Dear colleague,

A gas of square-well spheres moves in free flights joined by instantaneous impulses. This letter derives the rule for each impulse, adds the impulses up to the pressure, and applies the sum to a model of N₂ near the model's Boyle temperature.

PREMISES AND CONVENTIONS

You have N identical classical spheres of mass m in a volume V with smooth, elastic walls. The number density is n = N/V. The potential energy is a sum over pairs of

U(r) = ∞ for r < σ,
U(r) = −ε for σ < r < λσ,
U(r) = 0 for r > λσ,

with ε > 0 and λ > 1. The gas is in canonical equilibrium at temperature T, a stationary state of the motion. It is uniform and isotropic, and N is taken to infinity at fixed n, so that the share of pairs near a wall vanishes. Simultaneous events, grazing contacts and exact equality of two energies have probability zero and are left aside.

For a pair i, j write r = r_i − r_j and v = v_i − v_j as vectors, r̂ for the unit vector along r, and w = r̂·v for the normal relative velocity. Positive w means separation. The normal speed is u = |w|, and the reduced mass is μ = m/2. An event gives particle i the impulse J r̂ and particle j the impulse −J r̂, so positive J is repulsive.

The pair distribution g(r) is defined by the mean number of pairs, each counted once, with separation between r and r + dr:

2πNn r² g(r) dr. (1)

The signs in g(σ+), g(λσ−) and g(λσ+) mark limits from above and below. I abbreviate g₋ = g(λσ−), g₊ = g(λσ+) and x = ε/kT.

STEP 1: WHEN THE NEXT EVENT COMES

Between events the separation is r + vt. It has length d when

v²t² + 2bt + r² − d² = 0, with b = r·v.

Let D(d) = b² − v²(r² − d²). The roots are t = [−b ± √D(d)]/v². This gives three cases:

• Pair outside the well: if b < 0 and D(λσ) > 0, it reaches the edge at t = [−b − √D(λσ)]/v². Otherwise it has no event.
• Pair inside the well, with b < 0 and D(σ) > 0: it reaches the core at t = [−b − √D(σ)]/v².
• Pair inside the well otherwise: it reaches the edge from within at t = [−b + √D(λσ)]/v².

Store for each pair whether it is inside or outside, because at r = λσ the distance does not tell you. Carry out the earliest event among all pairs and wall contacts, then recompute the times that involve the particles whose velocities changed.

STEP 2: WHAT AN EVENT DOES

Replace the step at the edge by a linear ramp of width δ, and let δ go to zero. The ramp force has magnitude ε/δ and acts along r̂. It leaves the centre-of-mass velocity unchanged. Energy conservation keeps the impulse J finite, so the passage lasts a time of order |J|δ/ε, which vanishes. During that time r̂ does not turn, and the tangential relative velocity does not change. What remains is energy conservation for the normal motion:

μw²/2 + U = constant. (2)

The impulse changes v_i by (J/m) r̂ and v_j by −(J/m) r̂. Hence w changes by J/m + J/m = J/μ, or

J = μ(w′ − w), (3)

where the prime marks the value after the event. Equations (2) and (3) give the rules at the edge.

Capture. The pair arrives from outside with w = −u, and U falls by ε:
w′ = −√(u² + 2ε/μ), J = −μ[√(u² + 2ε/μ) − u].

Escape. The pair arrives from inside with w = u and μu²/2 > ε, and U rises by ε:
w′ = √(u² − 2ε/μ), J = −μ[u − √(u² − 2ε/μ)].

Reflection. The pair arrives from inside with w = u and μu²/2 < ε. It turns back on the ramp and returns to the same U:
w′ = −u, J = −2μu.

At the core the pair arrives with w = −u and cannot enter. Energy conservation gives w′ = u and J = +2μu.

The three edge impulses are attractive, and the core impulse is repulsive.

STEP 3: FROM IMPULSES TO PRESSURE

Consider the sum G = Σ r_i·p_i over all particles. Its mean is constant because the state is stationary. Three processes change it.

Free flight changes G at the rate Σ p_i²/m, whose canonical mean is 3NkT. The walls exert the mean force −P dS on the gas, where dS is the outward surface element. They contribute −P∮r·dS = −3PV by the divergence theorem. A pair event at distance d changes G by r_i·(J r̂) − r_j·(J r̂) = Jd. The three mean rates add to zero:

3NkT − 3PV + ⟨Σ Jd per unit time⟩ = 0.

With Z = PV/(NkT) this becomes

Z = 1 + ⟨Σ Jd per unit time⟩/(3NkT). (4)

In a simulation you add Jd over the pair events and divide by the elapsed time.

STEP 4: HOW OFTEN EVENTS OCCUR

In the canonical state the velocities are Maxwellian and independent of the positions. Each component of v_i − v_j has variance 2kT/m = kT/μ, so the density of w is

φ(w) = √(μ/2πkT) exp(−μw²/2kT).

Take pairs that approach the surface r = d from one side with normal speed between u and u + du. Those that reach it within dt lie in a layer of thickness u dt. By (1), the number of arrivals per unit time is

2πNn d² g(d) u φ(u) du, (5)

with g taken on the side from which the pairs come.

STEP 5: THE JUMP OF g AT THE EDGE

Let u₀ = √(2ε/μ) be the escape speed. A capture raises the number of pairs inside the well by one, and an escape lowers it by one. Reflections and core contacts leave it unchanged. Since its mean is constant, the two rates are equal. By (5),

g₊ ∫₀^∞ u φ(u) du = g₋ ∫_{u₀}^∞ v φ(v) dv.

On the right put v² = u² + u₀². Then v dv = u du, and φ(v) = e^(−x) φ(u), because μu₀²/2kT = x. The right side is therefore g₋ e^(−x) ∫₀^∞ u φ(u) du, and

g₋ = e^x g₊. (6)

The same calculation shows that a fraction e^(−x) of the arrivals at the edge from inside escape.

STEP 6: ADDING THE IMPULSES

Define the integrals

A = ∫₀^∞ u² φ(u) du = kT/(2μ), B = ∫_{u₀}^∞ u² φ(u) du.

Core. Here Jd = 2μuσ, and the integral of 2μu² φ(u) over all u > 0 is kT. Equations (4) and (5) give the contribution

(2πNnσ²)(σ)(kT) g(σ+)/(3NkT) = (2π/3) nσ³ g(σ+). (7)

Edge. Each impulse is −μ times |w′ − w|. Weighted with the arrival speed and φ, the integrals of |w′ − w| are as follows.

Capture:
C = ∫₀^∞ u φ(u) [√(u² + u₀²) − u] du = e^x B − A.
The first term follows from v² = u² + u₀², with u du = v dv and φ(u) = e^x φ(v).

Escape:
E = ∫_{u₀}^∞ v φ(v) [v − √(v² − u₀²)] dv = B − e^(−x) A.
The second term follows from the same substitution read backwards.

Reflection:
R = ∫₀^{u₀} v φ(v) 2v dv = 2(A − B).

Captures start outside and carry the weight g₊. Escapes and reflections start inside and carry g₋. With (6),

g₊C = g₋B − g₊A,
g₋E = g₋B − g₊A,
g₋R = 2(g₋A − g₋B).

Captures and escapes thus contribute equally. In the sum B cancels:

g₊C + g₋E + g₋R = 2(g₋ − g₊)A = (kT/μ)(g₋ − g₊).

The edge contribution to Z is this sum times −μ(2πNn)(λσ)³/(3NkT), which equals

−(2π/3) nλ³σ³ (g₋ − g₊). (8)

Adding (7) and (8) to the ideal-gas term gives the result:

Z = 1 + (2π/3) nσ³ { g(σ+) − λ³[g(λσ−) − g(λσ+)] }, with g(λσ−) = e^(ε/kT) g(λσ+). (9)

STEP 7: LOW DENSITY AND THE BOYLE TEMPERATURE

As n goes to zero, g(r) tends to exp(−U(r)/kT), since third particles alter it in order n. Then g(σ+) = g₋ = e^x and g₊ = 1. To first order in n, equation (9) becomes Z = 1 + nB₂ with

B₂ = (2π/3) σ³ [1 − (λ³ − 1)(e^x − 1)]. (10)

The Boyle temperature T_B is defined by B₂ = 0. This requires e^x = λ³/(λ³ − 1), so

T_B = (ε/k)/ln[λ³/(λ³ − 1)]. (11)

Below T_B the factor e^x is larger, B₂ is negative, and the edge contribution to Z outweighs that of the core.

To see the share of each edge event you need B. With z = u√(μ/2kT) and one integration by parts,

B/A = (4/√π) ∫_{√x}^∞ z² e^(−z²) dz = erfc(√x) + 2√(x/π) e^(−x). (12)

NUMERICAL ILLUSTRATION: A MODEL OF N₂

Represent each N₂ molecule by one sphere of mass 28 amu. The assumed parameters are σ = 0.33 nm, λ = 1.6 and ε/k = 95 K. The numbers below belong to this model gas. Equation (11) gives T_B = 339 K. Choose T = 330 K, so that T/T_B = 0.972 and x = 0.288, and choose n = 10²⁰ cm⁻³.

First follow one pair. The escape speed is u₀ = 336 m/s. A pair that arrives from outside with normal speed 300 m/s is captured and continues inward at 450 m/s. A pair that arrives from inside with normal speed 300 m/s is below u₀ and is reflected. Of all arrivals from inside, a fraction 0.750 escapes.

Now add the impulses of the whole gas. With the low-density values of g and B/A = 0.902 from (12), the contributions to Z − 1 are:

core: 0.010037
capture: −0.0031268
escape: −0.0031268
reflection: −0.0040308

The three edge terms add to −0.010284, in agreement with (8). The total is Z − 1 = −2.47 × 10⁻⁴, hence Z = 0.999753 to first order in n. The pressure is P = ZnkT = 455.50 kPa, which differs from the ideal-gas value nkT by −113 Pa. The negative sign is the one required below T_B: the attractive impulses at the well edge, each multiplied by its distance λσ, outweigh the repulsive impulses at the core, each multiplied by σ.

The core contribution to Z − 1 is compared here with the magnitude of the total edge contribution as T varies, to first order in n, with n = 10²⁰ cm⁻³, σ = 0.33 nm, λ = 1.6 and ε/k = 95 K held fixed. Both fall as the gas gets hotter, but the edge contribution falls faster. The curves cross at T_B = 339 K: the edge outweighs the core below this temperature, and the core outweighs the edge above it.

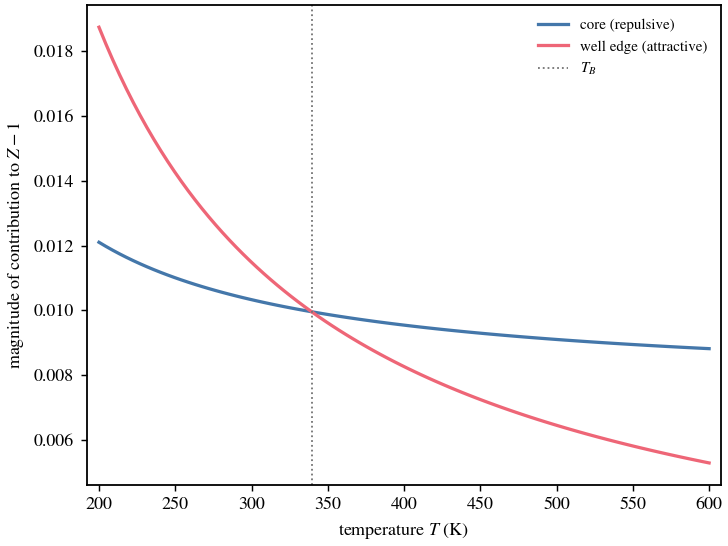

